Dear colleague,

If the plating current follows the diffusion limit upward while a resist cavity fills, the fraction of plating time saved over a constant current is $H/[2(L+d)]$. Here $H$ is the plated height, $L$ the cavity depth and $d$ the external diffusion length. The derivation below also gives the current program as a function of time, and the part of the saving that a staircase of constant currents retains.

## Premises and conventions

The cavity has vertical, insulating walls and a uniform cross-section. Height is measured upward from the cavity floor. The deposit is flat, dense and of height $h(t)$, with $h(0)=0$ and a final height $0<H\le L$.

Each dissolved metal species carries one metal atom, diffuses with coefficient $D$ and has the concentration $c$ far from the resist. Supporting electrolyte carries the ionic current, so migration of the metal species is left out. All the current deposits metal, with $n$ electrons per atom. The molar volume of the deposit is $V$.

The flux $J$ and the current density $i$ refer to the cavity cross-section, and both are counted positive when metal is deposited. The concentration is uniform across the mouth and has the value $c_m$ there. The external length $d\ge 0$ is defined by the transport from the bath to the mouth,
$$J\,d = D\,(c-c_m), \tag{1}$$
and stays constant during filling. Inside the cavity the liquid is at rest, and the concentration profile is the steady one for the present height $h$. I return to these two premises once the growth speed is known.

A current program is called safe if at every moment it stays at or below a chosen fraction $f$ of the instantaneous diffusion limit, with $0<f<1$.

## The limit at a given height

In the steady state, one-dimensional diffusion between the deposit surface and the mouth obeys $\mathrm{d}^2C/\mathrm{d}z^2=0$, where $C(z)$ is the local concentration. The profile is therefore linear. With the concentration $c_s$ at the deposit surface,
$$J\,(L-h)=D\,(c_m-c_s). \tag{2}$$
The same flux passes through both regions, because the walls take up no metal. Adding (1) and (2) removes $c_m$:
$$J=\frac{D\,(c-c_s)}{L+d-h}. \tag{3}$$
A concentration cannot be negative, so the largest flux belongs to $c_s=0$. I write $S=L+d$ for the total diffusion length at the start. The diffusion-limited flux and current density are then
$$J_{\lim}(h)=\frac{Dc}{S-h},\qquad i_{\lim}(h)=\frac{nFDc}{S-h}, \tag{4}$$
where $F$ is the Faraday constant. The limit rises with $h$, because the deposit shortens the path that the metal species must cross.

## Time with the current ramp

One mole of deposited metal fills the volume $V$, so the surface rises at the speed $\mathrm{d}h/\mathrm{d}t=VJ$. Holding the flux at $fJ_{\lim}$ gives
$$\frac{\mathrm{d}h}{\mathrm{d}t}=\frac{k}{S-h},\qquad k=fVDc. \tag{5}$$
Separating the variables and integrating from the floor to the final height gives the ramp time
$$t_r=\frac1k\int_0^H (S-h)\,\mathrm{d}h=\frac{H\,(L+d-H/2)}{fVDc}. \tag{6}$$
The length in the bracket is the average of $S-h$ over the plated height.

No safe program is faster. Any safe program obeys $\mathrm{d}h/\mathrm{d}t\le k/(S-h)$ while $h<S$, hence
$$\frac{\mathrm{d}}{\mathrm{d}t}\left(Sh-\frac{h^2}{2}\right)=(S-h)\frac{\mathrm{d}h}{\mathrm{d}t}\le k.$$
Integrating over the plating time $t$ gives $SH-H^2/2\le kt$, which says $t\ge t_r$.

Now the two postponed premises can be compared with the growth speed $v=\mathrm{d}h/\mathrm{d}t$. For a safe program,
$$\frac{v\,(L-h)}{D}\le fVc\,\frac{L-h}{L-h+d}\le fVc. \tag{7}$$
The left side has two meanings. If the deposit pushes the liquid ahead of it at speed $v$, it compares this flow with diffusion across the remaining gap $L-h$. It is also the fraction of that gap which the deposit, at its present speed, would close during one diffusion time $(L-h)^2/D$. Inside the cavity, the growth of the deposit therefore disturbs both premises little if $fVc\ll1$. It remains a premise that nothing else disturbs the resting liquid or the steady profile in the cavity, and that the transport outside is steady, as contained in (1).

## Time with a constant current

A constant current must be safe at every height from $0$ to $H$. The limit (4) is smallest at $h=0$, so the largest safe constant current density is
$$i_0=\frac{nFfDc}{S}. \tag{8}$$
The corresponding growth speed is $k/S$, and the plating time is
$$t_c=\frac{HS}{k}=\frac{H\,(L+d)}{fVDc}. \tag{9}$$

The surface concentration shows where the time is lost. Under the constant current, (3) gives
$$c_s=c\left(1-f\,\frac{S-h}{S}\right),$$
which rises as the cavity fills. The current thus becomes a smaller and smaller fraction of what diffusion could supply. Under the ramp, $c_s$ stays at $(1-f)c$.

## The saving and its bound

Subtracting (6) from (9) gives the time saved,
$$t_c-t_r=\frac{H^2}{2fVDc}. \tag{10}$$
At fixed $f$, $V$, $D$ and $c$, this time depends on the plated height and on neither $L$ nor $d$. Those lengths enter when the saving is expressed as a fraction of $t_c$:
$$s=\frac{t_c-t_r}{t_c}=\frac{H}{2(L+d)}. \tag{11}$$
The distance from one half follows directly:
$$\frac12-s=\frac{(L-H)+d}{2(L+d)}\ge0. \tag{12}$$
Both terms in the numerator are non-negative. The saving therefore never exceeds one half, and it equals one half exactly when $H=L$ and $d=0$. For any $d>0$ it is smaller.

## The program for the power supply

Integrating (5) up to time $t$ instead of up to the final height gives $Sh-h^2/2=kt$. Of the two roots of this quadratic equation, the one with $h(0)=0$ is
$$h(t)=S-\sqrt{S^2-2kt}. \tag{13}$$
Since $i=nFk/[V(S-h)]$, the current density to program is
$$i(t)=\frac{i_0}{\sqrt{1-2kt/S^2}},\qquad 0\le t\le t_r. \tag{14}$$
For $d=0$ and $H=L$ the endpoint $t=t_r$ is excluded, because the current diverges there. In all other cases the final current density is
$$i(t_r)=i_0\,\frac{S}{S-H}=\frac{i_0}{1-2s}. \tag{15}$$
If $r=i(t_r)/i_0$ denotes the ratio of final to initial current, then $s=(1-1/r)/2$. A ramp that doubles the current saves a quarter of the time.

Both programs pass the same charge per cross-section, $nFH/V$, because they deposit the same amount of metal. The ramp delivers it sooner.

## A staircase instead of a smooth ramp

Suppose the supply accepts $M$ constant-current steps. Divide the plated height into $M$ equal parts, and during each part hold the current that is safe at its beginning. It remains safe to the end of that part, since the limit rises with $h$. Step $m$, with $m=0,1,\dots,M-1$, starts at the height $mH/M$ and has
$$i_m=i_0\,\frac{S}{S-mH/M},\qquad \tau_m=\frac{H}{Mk}\left(S-\frac{mH}{M}\right). \tag{16}$$
The sum of the integers from $0$ to $M-1$ is $M(M-1)/2$, so the total time is
$$\sum_{m=0}^{M-1}\tau_m=\frac1k\left[HS-\frac{H^2}{2}\left(1-\frac1M\right)\right]. \tag{17}$$
Compared with $t_c$, the fractional saving is
$$s_M=s\left(1-\frac1M\right). \tag{18}$$
One step is the constant current and saves nothing. Two steps retain half of the ramp's saving, four steps retain three quarters, and the limit of many steps recovers (11).

## Gold bumps in thick resist

Take gold bumps of height $H=$ 20 µm in resist of thickness $L=$ 25 µm. The bath contains $c=$ 50 mol/m³ of dissolved gold, and the chosen safety fraction is $f=$ 0.5. The remaining parameters are assumed for a model bath and deposit: $d=$ 15 µm, $D=$ 10⁻⁹ m²/s, $V=$ 10 cm³/mol and $n=$ 1. The times and currents below are results of this model.

The bound in (7) is $fVc=$ 2.50 × 10⁻⁴, which is below one thousandth, so the growth of the deposit disturbs the two cavity premises little.

The constant current density (8) is 6.03 mA/cm², and by (9) the bumps take 53.3 minutes. The ramp starts at the same current density and ends at 12.1 mA/cm². By (6) it takes 40 minutes. The time saved is 13.3 minutes, or 25 percent. Of the assumed parameters, this percentage contains $d$ alone.

A staircase of four steps follows from (16):

| Step $m$ | Starting height (µm) | Current density (mA/cm²) | Duration (minutes) |
|---|---|---|---|
| 0 | 0 | 6.03 | 13.3 |
| 1 | 5 | 6.89 | 11.7 |
| 2 | 10 | 8.04 | 10 |
| 3 | 15 | 9.65 | 8.33 |

The four durations add up to 43.3 minutes. The staircase therefore saves 10 minutes, three quarters of what the smooth ramp saves.

The plated height $H$ varies in the plot from zero to the full resist thickness $L=$ 25 µm, with $d=$ 15 µm, $f=$ 0.5 and the other bath and deposit values held as above; each staircase divides its own final height into four equal parts. The plating time grows in proportion to $H$ under the constant current, while the curves for the staircase and the ramp bend away below that line. The time saved therefore widens with height, and the staircase stays closer to the ramp than to the constant current.

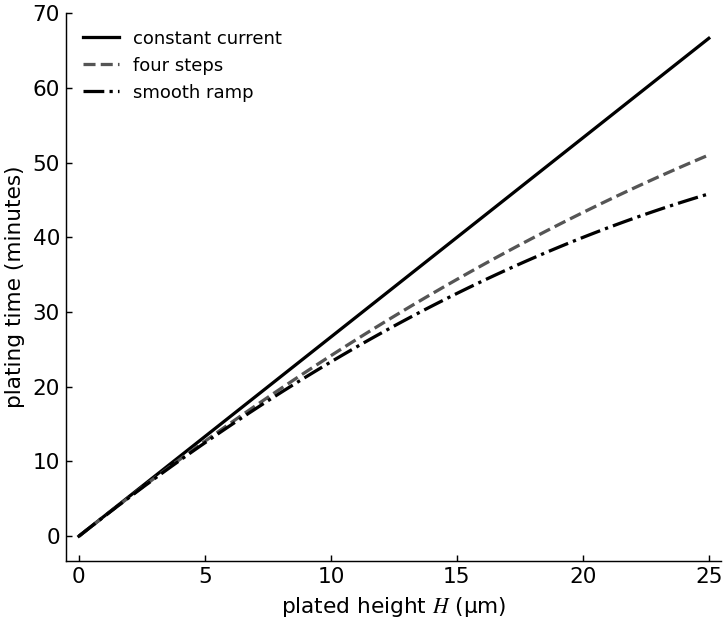

